# Appendix A. Subthreshold hopping current in an amorphous chalcogenide: a wrong derivation and its repair

The derivation in Section A.2 is **wrong**. It counts the carriers that hop forward between traps, omits those that hop back, and arrives at an exponential current that stays finite at zero bias. Section A.3 exposes the error and Section A.4 locates it. Section A.5 derives the hyperbolic-sine law that follows from the same premises, and Section A.6 evaluates the difference for a model of an amorphous Sb$_2$Te$_3$ film.

## A.1 Model and conventions

A film of thickness $L$ lies between two electrodes of area $A$. The electrode at $x=0$ is held at the potential $V$ and the one at $x=L$ is grounded. The field $F$ and the current $I$ are counted positive along $+x$, which is called the forward direction. The carriers have the charge $+q$, where $q$ is the elementary charge, and all energies are those of such a carrier. For electrons both the charge and the direction of drift change sign, so the current is the same. Boltzmann's constant is $k$.

The wrong and the mended derivation share five premises.

1. **Traps.** Identical traps of number density $N_T$ lie in planes at $x=nd$, with $n=0,1,\dots,M$ and $L=Md$. Each plane holds $AN_Td$ traps. At zero field the trap level is $E_T$ and the Fermi level is $E_F$.
2. **Field.** A fixed background compensates the trapped charge, and no voltage drops at the contacts. The field is uniform, $F=V/L$, and adds $-qFx$ to the energy of a carrier.
3. **Barriers.** Neighbouring planes are separated by a barrier whose top lies midway between them. At zero field the top has the energy $E_B$, so the barrier height is $W=E_B-E_T$. The field shifts the energy of the top and leaves its position unchanged. The field is restricted to $q|F|d/2<W$, so that a barrier remains in both directions.
4. **Hops.** A carrier passes to a given neighbouring plane at the rate $\tau_0^{-1}\exp(-\Delta/kT)$, where $\Delta$ is the height of the barrier top above the level it leaves. The attempt time $\tau_0$ is a constant, the same in both directions. Hops are independent of each other, and the film and its contacts stay at one temperature $T$.
5. **Occupation.** The traps are dilutely filled. Their equilibrium occupation is the Boltzmann value $p=\exp[-(E_T-E_F)/kT]\ll1$, and the trap at which a hop ends is treated as empty. The contacts hold the two end planes at the occupation $p$.

By premises 1 to 3, the trap level in plane $n$ and the top of the barrier between planes $n$ and $n+1$ lie at

$$
E_n=E_T-qFdn,\qquad B_n=E_B-qFd\left(n+\tfrac12\right). \tag{A1}
$$

The same barrier top therefore has different heights when seen from its two sides:

$$
B_n-E_n=W-\frac{qFd}{2},\qquad B_n-E_{n+1}=W+\frac{qFd}{2}. \tag{A2}
$$

Premise 4 turns these heights into the forward rate $\Gamma_+$ and the reverse rate $\Gamma_-$ of one carrier,

$$
\Gamma_\pm=\Gamma_0\,e^{\pm u},\qquad \Gamma_0=\frac{1}{\tau_0}\,e^{-W/kT}, \tag{A3}
$$

where the reduced field is

$$
u=\frac{qFd}{2kT}=\frac{F}{F_0}=\frac{V}{V_0},\qquad F_0=\frac{2kT}{qd},\qquad V_0=F_0L. \tag{A4}
$$

The activation energy is defined as the height of the barrier top above the Fermi level, $E_a=E_B-E_F=W+(E_T-E_F)$. It combines the energy needed to occupy a trap with the energy needed to leave it, and it enters the current scale

$$
I_0=qAN_Td\,p\,\Gamma_0=qAN_T\frac{d}{\tau_0}\,e^{-E_a/kT}. \tag{A5}
$$

## A.2 The wrong attempt

**The argument of this section contains a false step, and its result is wrong.** Its lines are labelled W, and its current is written $I_{\mathrm W}$.

*Step 1.* The film is uniform, so every plane has the occupation $p$ and holds a number of carriers

$$
\mathcal N=AN_Td\,p. \tag{W1}
$$

*Step 2.* Each of these carriers crosses the barrier ahead of it at the rate $\Gamma_+$. The number of forward crossings per unit time is

$$
\mathcal N\,\Gamma_+=AN_Td\,p\,\Gamma_0\,e^{u}. \tag{W2}
$$

*Step 3.* The field lowers the forward barrier and raises the reverse one. The attempt concludes that transport runs one way, and equates the current to the charge carried by the forward crossings:

$$
I_{\mathrm W}=q\,\mathcal N\,\Gamma_+ \qquad\text{(wrong)}. \tag{W3}
$$

*Step 4.* Inserting (W2) and using (A5) gives

$$
I_{\mathrm W}=I_0\,e^{u}=qAN_T\frac{d}{\tau_0}\exp\left(-\frac{E_a}{kT}\right)\exp\left(\frac{qFd}{2kT}\right)\qquad\text{(wrong)}. \tag{W4}
$$

This expression has the dimension of a current. It is thermally activated, proportional to the electrode area and increasing with the field. It also has the same value at every barrier, so it conserves charge. None of these checks reveals the error.

## A.3 The symptom: a current at zero bias

Setting $V=0$ in (W4) gives

$$
I_{\mathrm W}(0)=I_0\neq0. \tag{A6}
$$

A short-circuited film at uniform temperature would drive a steady current through the external wire. The premises exclude this. The reflection $x\to L-x$ leaves the traps, barriers and contacts unchanged while it reverses both the field and the current. Any current derived from the model must therefore satisfy $I(-V)=-I(V)$, and hence $I(0)=0$. The direction of the current in (A6) was set by the choice of which direction to call forward, and that choice has no physical content.

The same defect violates the second law of thermodynamics. For $V<0$ the current (W4) is still positive, so it flows against the applied voltage. The film would deliver to the circuit the power

$$
P_{\mathrm{out}}=-I_{\mathrm W}V=-I_0V_0\,u\,e^{u}. \tag{A7}
$$

This is positive for every $u<0$. Its derivative is proportional to $(1+u)e^{u}$, so it peaks at $u=-1$ with the value $I_0V_0/e$, where $e$ is the base of the natural logarithm. A film in a steady state would produce work from a single heat reservoir, contrary to Kelvin's statement of the second law.

The slope at zero bias is wrong as well. At zero field a carrier in an unbounded chain of planes makes steps of $+d$ and $-d$ at the total rate $2\Gamma_0$. The steps are independent, so its mean-square displacement after a time $t$ is $2\Gamma_0d^2t$, and its diffusion coefficient is $D=\Gamma_0d^2$. For carriers that obey Boltzmann statistics, the Einstein relation gives the low-field mobility $qD/kT$. With the carrier density $N_Tp$, the zero-bias conductance must be

$$
G_0=\frac{A}{L}\,\frac{q^2N_Tp\,\Gamma_0d^2}{kT}=\frac{2I_0}{V_0}. \tag{A8}
$$

The slope of (W4) at $V=0$ is $I_0/V_0$, half of the required value.

## A.4 The faulty line

The faulty line is **(W3)**. Line (W1) counts the carriers in a plane correctly, as Section A.5 confirms, and line (W2) counts their forward crossings correctly. A current, however, is the net charge that passes a surface per unit time. The barrier between planes $n$ and $n+1$ is also crossed by carriers that start in plane $n+1$, and each of these carries the charge $q$ back. Line (W3) omits them.

Step 3 treats a raised barrier as a closed one. By (A3), the ratio of the two rates is

$$
\frac{\Gamma_-}{\Gamma_+}=e^{-2u}=\exp\left(-\frac{qFd}{kT}\right). \tag{A9}
$$

The barrier height $W$ cancels from this ratio. A high barrier makes both kinds of hop rare and does nothing to favour one over the other. The reverse hops form a small fraction of the forward hops when the energy $qFd$ gained in one hop is large compared with $kT$. At zero field the two rates are equal, and the spurious current (A6) is one of two equal and opposite flows that cancel in equilibrium.

Two adjustments of the final formula suggest themselves, and both fail.

- **Letting the forward direction follow the field** gives $I_0\,\mathrm{sgn}(u)\,e^{|u|}$. This is odd in the voltage, but it jumps by $2I_0$ at $V=0$. The ratio of current to voltage diverges there, in conflict with (A8).
- **Subtracting the zero-bias value** gives $I_0(e^{u}-1)$. This vanishes at $V=0$, but its slope there is still half of (A8). It also saturates at $-I_0$ for negative bias while growing exponentially for positive bias, so it makes a symmetric film rectify. The subtraction amounts to giving the reverse hops the zero-field rate $\Gamma_0$ in place of $\Gamma_-$.

The repair has to be made in the count of crossings, with both barrier shifts of (A2) retained.

## A.5 The mended derivation

### Net current and steady state

Let $p_n$ be the occupation of plane $n$, not yet assumed uniform. The net current across the barrier between planes $n$ and $n+1$ is

$$
I_{n+1/2}=qAN_Td\,\left(p_n\Gamma_+-p_{n+1}\Gamma_-\right). \tag{A10}
$$

This line replaces (W3). The charge in an interior plane changes by the difference between the currents across its two barriers, which gives

$$
\frac{\mathrm dp_n}{\mathrm dt}=\Gamma_+p_{n-1}+\Gamma_-p_{n+1}-(\Gamma_++\Gamma_-)\,p_n. \tag{A11}
$$

In the steady state the left side vanishes and (A11) is a linear recurrence of second order. Its general solution is $p_n=C_1+C_2e^{2un}$ for $u\neq0$ and $p_n=C_1+C_2n$ for $u=0$. The contacts impose $p_0=p_M=p$, which forces $C_2=0$ and $C_1=p$ in both cases. The occupation is uniform, as (W1) supposed, and the trapped charge is consistent with the uniform field of premise 2.

With $p_n=p$, equations (A3), (A5) and (A10) give the same current $I=I_0(e^{u}-e^{-u})$ at every barrier. Written out,

$$
\boxed{\,I=2I_0\sinh u=2qAN_T\frac{d}{\tau_0}\exp\left(-\frac{E_a}{kT}\right)\sinh\left(\frac{qFd}{2kT}\right)\,} \tag{A12}
$$

This result holds under premises 1 to 5, and thus for $q|F|d/2<W$.

### Low and high fields

Expanding the hyperbolic sine for small $u$, and extracting its growing exponential for large $u$, gives

$$
I=\frac{2I_0}{V_0}\,V\left(1+\frac{u^2}{6}+\dots\right),\qquad I=I_0\,e^{u}\left(1-e^{-2u}\right). \tag{A13}
$$

For $|F|\ll F_0$ the film is ohmic, with the conductance $2I_0/V_0$ required by (A8). For $F\gg F_0$ the current is exponential in the field, and $\ln I$ rises with the slope $qd/2kT$. The wrong result (W4) is the high-field asymptote of the correct one, with the same prefactor. A check confined to high fields would therefore miss the slip.

The differential conductance is $(2I_0/V_0)\cosh u$, which is positive at every field. Equation (A12) thus describes a subthreshold branch: it contains no negative differential resistance and defines no switching threshold.

### Checks against the symptoms

The current (A12) is odd in $V$ and vanishes at zero bias. The power absorbed by the film is $IV=2I_0V_0\,u\sinh u$, which is positive for either sign of $u$, so the conflict with the second law is gone.

The count (A10) also passes a test in which the field is present but the carriers are in equilibrium. Define the electrochemical potential $\mu_n$ of plane $n$ by $p_n=\exp[-(E_n-\mu_n)/kT]$. With (A1) to (A3), equation (A10) becomes

$$
I_{n+1/2}=qAN_T\frac{d}{\tau_0}\,e^{-B_n/kT}\left(e^{\mu_n/kT}-e^{\mu_{n+1}/kT}\right). \tag{A14}
$$

The current across a barrier vanishes when the electrochemical potentials on its two sides are equal, whatever the field. This is the condition of detailed balance. The forward count keeps the first term in the bracket and drops the second, so it cannot vanish for any finite $\mu_n$.

The effect of the dilute-filling premise follows from the same count. With Fermi statistics the uniform occupation is $f=p/(1+p)$, and a hop needs a filled initial trap and an empty final one. The factor $p$ in both flows is then replaced by $f(1-f)=p/(1+p)^2$. The current is multiplied by $(1+p)^{-2}$, while its field dependence and the ratio of reverse to forward hops are unchanged.

## A.6 Size of the error

### General form

The wrong current exceeds the correct one by the omitted reverse flow, $I_{\mathrm W}-I=I_0e^{-u}$. For $V>0$ the relative error is

$$
\delta=\frac{I_{\mathrm W}-I}{I}=\frac{1}{e^{2u}-1}=\frac{1}{\exp(qFd/kT)-1}. \tag{A15}
$$

It depends on the single ratio $qFd/kT$ and is independent of $A$, $N_T$, $\tau_0$ and $E_a$. It diverges as $kT/qFd$ at low field and decays as $\exp(-qFd/kT)$ at high field. Solving (A15) for the field shows that the error stays below a chosen value $\delta$ when the field exceeds

$$
F_\delta=\frac{kT}{qd}\,\ln\left(1+\frac1\delta\right). \tag{A16}
$$

### A model film

Consider a model of an amorphous Sb$_2$Te$_3$ film at $T$ = 200 K with an assumed trap spacing $d$ = 5 nm. The remaining parameters are assumed as well, so the numbers below belong to the model and are not measured properties of Sb$_2$Te$_3$.

| Assumed parameter | Value |
|---|---|
| Film thickness $L$ | 50 nm |
| Side of the square electrodes, $\sqrt A$ | 100 nm |
| Attempt time $\tau_0$ | 10⁻¹³ s |
| Zero-field barrier $W$ | 0.2 eV |
| Trap level above the Fermi level, $E_T-E_F$ | 0.1 eV |
| Trap density, taken as $N_T=d^{-3}$ | 8.0 × 10¹⁸ cm$^{-3}$ |

These values give $kT$ = 17.2 meV and $E_a$ = 0.30 eV. The field scale is $F_0$ = 68.9 kV/cm, the voltage scale is $V_0$ = 0.345 V, and the current scale is $I_0$ = 17.7 pA. The occupation is $p$ = 0.00302, so Fermi statistics would multiply each current by 0.994.

At zero bias the wrong formula predicts 17.7 pA where the correct current is zero. At a reverse bias of magnitude $V_0$ it has the film deliver 2.24 pW to the circuit. Its zero-bias slope is 51.2 pA/V, against the correct conductance $G_0$ = 102 pA/V.

The wrong current stays positive at every bias, whereas the correct one passes through the origin along the ohmic line $G_0V$ and reverses with the voltage. The figure shows both currents, (W4) and (A12), for the model film at $T$ = 200 K and $d$ = 5 nm. The gap between them is the omitted reverse flow $I_0e^{-u}$, which grows under reverse bias, equals $I_0$ at zero bias and becomes a small fraction of the current beyond $V_0$ = 0.345 V.

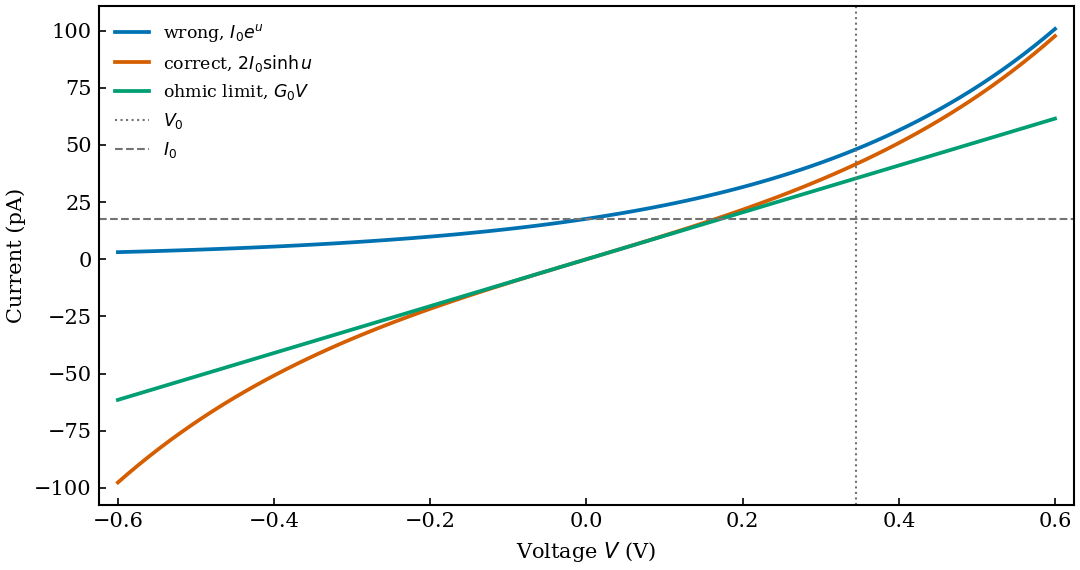

The following table compares (W4) with (A12) at positive bias. At its highest voltage the forward barrier is still 0.100 eV, so every row satisfies premise 3.

| $V$ (V) | $F$ (kV/cm) | $u$ | Wrong $I_{\mathrm W}$ (pA) | Correct $I$ (pA) | Relative error $\delta$ |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 17.7 | 0 | diverges |
| 0.01 | 2 | 0.0290 | 18.2 | 1.03 | 16.7 |
| 0.05 | 10 | 0.145 | 20.4 | 5.14 | 2.97 |
| 0.1 | 20 | 0.290 | 23.6 | 10.4 | 1.27 |
| 0.2 | 40 | 0.580 | 31.6 | 21.7 | 0.456 |
| 0.5 | 100 | 1.45 | 75.3 | 71.2 | 0.0582 |
| 1 | 200 | 2.90 | 321 | 320 | 0.00303 |
| 2 | 400 | 5.80 | 5850 | 5850 | 9.12 × 10⁻⁶ |

By (A16) with $\delta=1$, the wrong current is more than twice the correct one at positive fields below 23.9 kV/cm, or 0.119 V across the film. The relative error falls to 0.1 at 82.7 kV/cm (0.413 V) and to 0.01 at 159 kV/cm (0.795 V). These fields are fixed by $T$ and $d$, and the corresponding voltages scale with the assumed thickness.

The correct current exceeds the ohmic value $G_0V$ by the fraction $\sinh(u)/u-1$. This fraction stays below 0.01 up to $u$ = 0.245, that is, up to 0.0843 V. Throughout this ohmic range the wrong current is too large by a factor of at least 2.58.

### Error in the inferred trap spacing

Suppose that a current obeying (A12) is analysed with (W4). According to (W4) the slope of $\ln I$ against $F$ is $qd/2kT$, so the analysis returns the apparent spacing

$$
d_{\mathrm{app}}=\frac{2kT}{q}\,\frac{\partial\ln I}{\partial F}=d\coth u=d\,(1+2\delta). \tag{A17}
$$

The spacing is overestimated at every positive bias, and its relative error is twice that of the current. For the model film, the slope taken at 0.1 V gives 17.7 nm in place of 5 nm. The slope taken at 1 V gives 5.03 nm. Since $d$ is a constant of the model, this drift of the inferred spacing with bias is a further sign of the missing reverse hops.

### Error in the Arrhenius slope

Let $\beta=1/kT$, and take $E_a$, $N_T$ and $d$ to be independent of temperature. At fixed positive field, the Arrhenius slopes of the correct and the wrong current are

$$
E_{\mathrm{app}}=-\frac{\partial\ln I}{\partial\beta}=E_a-\frac{qFd}{2}\coth u,\qquad E_{\mathrm{app}}^{\mathrm W}=-\frac{\partial\ln I_{\mathrm W}}{\partial\beta}=E_a-\frac{qFd}{2}. \tag{A18}
$$

The wrong slope is too large by $qFd\,\delta$. For the model film at 0.1 V it is 295.0 meV, against the correct 282.3 meV. As the field tends to zero the difference tends to $kT$, here 17.2 meV, because the ohmic conductance (A8) carries a factor $1/T$ that the spurious zero-bias current (A6) lacks.